# Inscribed-circle criterion for complete release

A solid cross-section etched isotropically from its whole boundary is gone after

$$N=\left\lceil \frac{R_\text{in}}{d}\right\rceil$$

cycles. Here $R_\text{in}$ is the radius of the largest circle that fits into the section, $d$ is the depth etched per cycle, and $\lceil z\rceil$ is the smallest integer not below $z$. Area and perimeter do not enter separately.

A SiGe bar between two silicon nanosheets is open on its two sides and covered above and below. Its boundary is therefore exposed in part, and the circle has to be chosen accordingly. This page proves the rule for a fully exposed section, extends it to the covered bar, and ends with a cycle count.

## Premises and notation

1. **Long bar.** The solid has the same cross-section all along its length, and attack from its ends is left out. The problem is then two-dimensional.
2. **The section.** The solid occupies a bounded, non-empty open set $\Omega$ in the plane. The rest of the plane, $G$, is closed and contains the surface of the solid. In the first part of the derivation all of $G$ is accessible to the reagents, including any holes in the section.
3. **Isotropic cycle.** One cycle removes every solid point whose distance from the accessible region is at most $d$. The removed material becomes part of the accessible region for the next cycle.
4. **Equal cycles.** The depth $d$ is the same in every cycle and at every exposed point, however far the etched gap has advanced.

The distance of a point $x$ from the original accessible region is

$$\delta(x)=\min_{p\in G}|x-p| .$$

The minimum exists because $G$ is closed. We call $\delta(x)$ the depth of $x$. It is zero in $G$ and positive in $\Omega$.

## Step 1: depths add from cycle to cycle

Let $G_s$ be the set of all points with depth at most $s$:

$$G_s=\{x:\delta(x)\le s\},\qquad G_0=G .$$

**Claim.** The points within distance $t$ of $G_s$ are exactly the points of $G_{s+t}$, for all $s,t\ge 0$.

The proof needs two inclusions.

**No point deeper than $s+t$ is reached.** Let $y$ lie in $G_s$ and let $|x-y|\le t$. Choose a point $p$ of $G$ nearest to $y$, so that $|y-p|=\delta(y)\le s$. The triangle inequality gives

$$\delta(x)\le |x-p|\le |x-y|+|y-p|\le t+s .$$

Hence $x$ lies in $G_{s+t}$.

**Every point up to depth $s+t$ is reached.** Let $\delta(x)\le s+t$. If $\delta(x)\le s$, then $x$ already lies in $G_s$. Otherwise choose a point $p$ of $G$ nearest to $x$ and walk from $p$ straight towards $x$ over a length $s$. The point $y$ reached in this way satisfies

$$\delta(y)\le |y-p|=s,\qquad |x-y|=\delta(x)-s\le t .$$

So $x$ is within distance $t$ of the point $y$ in $G_s$. This completes the proof.

Now apply the claim with $t=d$. The accessible region is $G_0$ before the first cycle, $G_d$ after it, $G_{2d}$ after the second, and so on. By induction, the solid left after $n$ cycles is

$$\Omega_n=\{x\in\Omega:\delta(x)>nd\}. \tag{1}$$

Thus $n$ cycles of depth $d$ leave the same solid as a single isotropic etch of depth $nd$. The argument places no condition on the shape: the section may have corners or holes, and it may split into pieces during the etch.

## Step 2: the greatest depth is the inscribed radius

Place an open disc of radius $r$ around a point $x$ of $\Omega$. The disc lies inside $\Omega$ exactly when it contains no point of $G$. This means that every point of $G$ is at least $r$ away from $x$, or

$$r\le\delta(x).$$

The largest disc centred at $x$ therefore has radius $\delta(x)$. Letting the centre vary gives

$$R_\text{in}=\max_{x\in\Omega}\delta(x). \tag{2}$$

The maximum is attained. The function $\delta$ is continuous, because Step 1 shows that it changes by at most $|x-y|$ between $x$ and $y$. A continuous function has a maximum on the closed, bounded set formed by $\Omega$ and its boundary. Since $\delta$ vanishes on the boundary and is positive inside, the maximum lies inside.

## Step 3: the number of cycles

By (1), solid remains after $n$ cycles exactly when some point has $\delta(x)>nd$. By (2), this is the condition $R_\text{in}>nd$. The section has vanished when

$$nd\ge R_\text{in}.$$

The smallest integer that satisfies this condition is

$$\boxed{N=\left\lceil \frac{R_\text{in}}{d}\right\rceil} \tag{3}$$

The centre of a largest inscribed circle belongs to the material removed in the last cycle, because $(N-1)d<R_\text{in}\le Nd$.

If the cycles have different depths $d_1,d_2,\dots$, the claim of Step 1 applies with a different $t$ each time. The section then vanishes in the first cycle for which $d_1+\dots+d_n\ge R_\text{in}$.

## What area and perimeter can tell

The following sections share the inscribed radius $R$, so by (3) they vanish in the same cycle.

| Section | Area $A$ | Perimeter $P$ | $A/P$ |
|---|---|---|---|
| Disc of radius $R$ | $\pi R^2$ | $2\pi R$ | $R/2$ |
| Square of side $2R$ | $4R^2$ | $8R$ | $R/2$ |
| Equilateral triangle | $3\sqrt3\,R^2$ | $6\sqrt3\,R$ | $R/2$ |
| Rectangle $2R\times b$, $b\ge 2R$ | $2Rb$ | $2(2R+b)$ | $Rb/(2R+b)$ |

In the last row $b$ can be made as large as desired. Area and perimeter then grow without bound while $N$ stays the same.

The table also exposes a tempting mistake. One might divide the area by the initial loss per cycle, taken as $Pd$, and expect release after $A/(Pd)$ cycles. For the first three sections this gives half of $R/d$. For the rectangle it is also too small, since

$$R-\frac{Rb}{2R+b}=\frac{2R^2}{2R+b}>0 .$$

The reason is that the perimeter shrinks during the etch. Take the triangle. At etched depth $s$ its three sides have each moved inward by $s$, which leaves an equilateral triangle of inscribed radius $R-s$ and perimeter $6\sqrt3\,(R-s)$. A further depth $\mathrm ds$ removes this perimeter times $\mathrm ds$, so the total area removed is

$$\int_0^R 6\sqrt3\,(R-s)\,\mathrm ds=3\sqrt3\,R^2 .$$

This is the whole area of the triangle, and it is used up at $s=R$, as (3) requires. Keeping the perimeter at its initial value would use up the area at $s=R/2$.

Area does supply an upper bound. The inscribed disc lies inside the section, so $\pi R_\text{in}^2\le A$ and

$$N\le\left\lceil\frac{1}{d}\sqrt{\frac{A}{\pi}}\,\right\rceil .$$

A disc attains this bound.

## Step 4: a bar covered by nanosheets

Let the SiGe bar have width $w$ between its two open sides and thickness $h$ between the nanosheets. Its section is the closed rectangle

$$B=\{(x,y):-w/2\le x\le w/2,\ 0\le y\le h\}.$$

The exposed surface $E$ consists of the two sides $x=\pm w/2$. Two premises are added:

- The silicon nanosheets are not etched and let no reagent through.
- The SiGe–silicon interfaces offer no fast path. A cycle removes a SiGe point if a path of length at most $d$, running inside $B$, joins it to the exposed surface or to the gap already opened.

**The depths still add.** Replace $\delta$ by the distance from the exposed surface,

$$\delta_E(x,y)=\text{distance from }(x,y)\text{ to }E,$$

and let $E_s$ be the part of $B$ with $\delta_E\le s$. We check the two inclusions of Step 1 for this case.

A path of length at most $t$ has end points no further apart than $t$. The triangle inequality therefore again prevents attack beyond depth $s+t$. For the opposite inclusion, the straight segment from a point of $B$ to its nearest point of $E$ lies inside $B$, because a rectangle is convex. The part of this segment beyond depth $s$ is a permitted path of length at most $t$. Hence the region opened after $n$ cycles is $E_{nd}$.

**The greatest depth.** From a point $(x,y)$ of the bar, the nearest point on each open side lies at the same height $y$. The two distances are $w/2-x$ and $w/2+x$. The smaller one is

$$\delta_E(x,y)=\frac w2-|x| .$$

Its maximum is $w/2$, reached on the whole mid-line $x=0$. The bar is released after

$$\boxed{N_\text{bar}=\left\lceil\frac{w}{2d}\right\rceil} \tag{4}$$

cycles. The thickness $h$ has dropped out. Bars of equal width in one stack are released in the same cycle even if their thicknesses differ, provided that they share the same $d$.

**Which circle to draw.** Equation (4) is still a circle criterion. The relevant circle is the largest one that is centred in the bar and has no *exposed* surface point in its interior. It may extend into the nanosheets, since a covered interface starts no attack.

Mirror images make this plain. Reflect the bar in its lower and upper interfaces, and repeat the reflections without end. The copies fill a strip of width $w$ whose two edges are exposed. The largest circle inside this strip has radius $w/2$.

By contrast, the largest circle inside the rectangle itself has radius

$$R_\text{in}=\tfrac12\min(w,h).$$

For $w\le h$ the two radii agree. For $w>h$ the circle inside the rectangle is too small, and using it in (3) can stop the etch before release.

**What remains before release.** After $n<N_\text{bar}$ cycles the remaining SiGe is the part with $|x|<w/2-nd$. It is a rectangle of thickness $h$ and width

$$w_n=w-2nd. \tag{5}$$

## Numerical illustration

Consider a model SiGe bar of width $w=$ 30 nm and thickness $h=$ 10 nm, open on both sides between silicon nanosheets. The etch per cycle is assumed to be $d=$ 0.8 nm. The cycle counts below are results of this model.

**Greatest depth.** The point furthest from an exposed side lies at

$$\frac w2=15.0\ \text{nm}.$$

**Cycle count.** Equation (4) gives

$$\frac{w}{2d}=18.75,\qquad N_\text{bar}=19.$$

**Check one cycle earlier.** After 18 cycles, equation (5) leaves a SiGe web of width 1.2 nm, which still connects the two nanosheets. Each side of this web has to recede by 0.6 nm to meet the other. This is less than $d$, so the next cycle completes the release.

**The wrong circle.** The circle inscribed between the nanosheets has radius $h/2=$ 5.0 nm. Inserted into (3), it would give 7 cycles. That is the count for a bar of the same section exposed on all four sides. With the nanosheets in place, equation (5) shows that 18.8 nm of the width would still be SiGe at that moment.

The two curves coincide up to $w=h$ and separate beyond it. They show the etched depth needed for release against the bar width $w$, with the thickness held at $h=$ 10 nm, for the covered bar and for the same section exposed on all four sides. For wider bars the depth stays at $h/2$ in the fully exposed section, while in the covered bar it keeps growing as $w/2$.

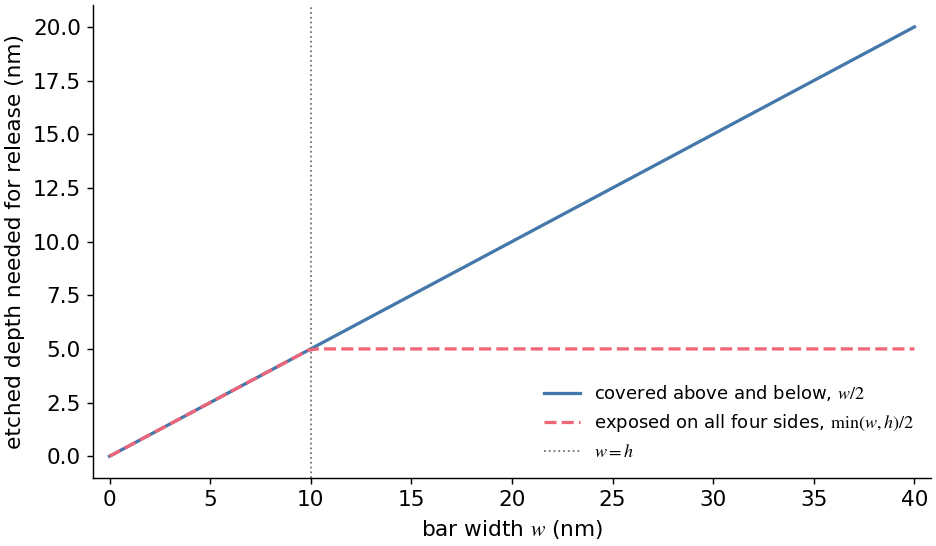

The model bar therefore needs **19 cycles** for complete release.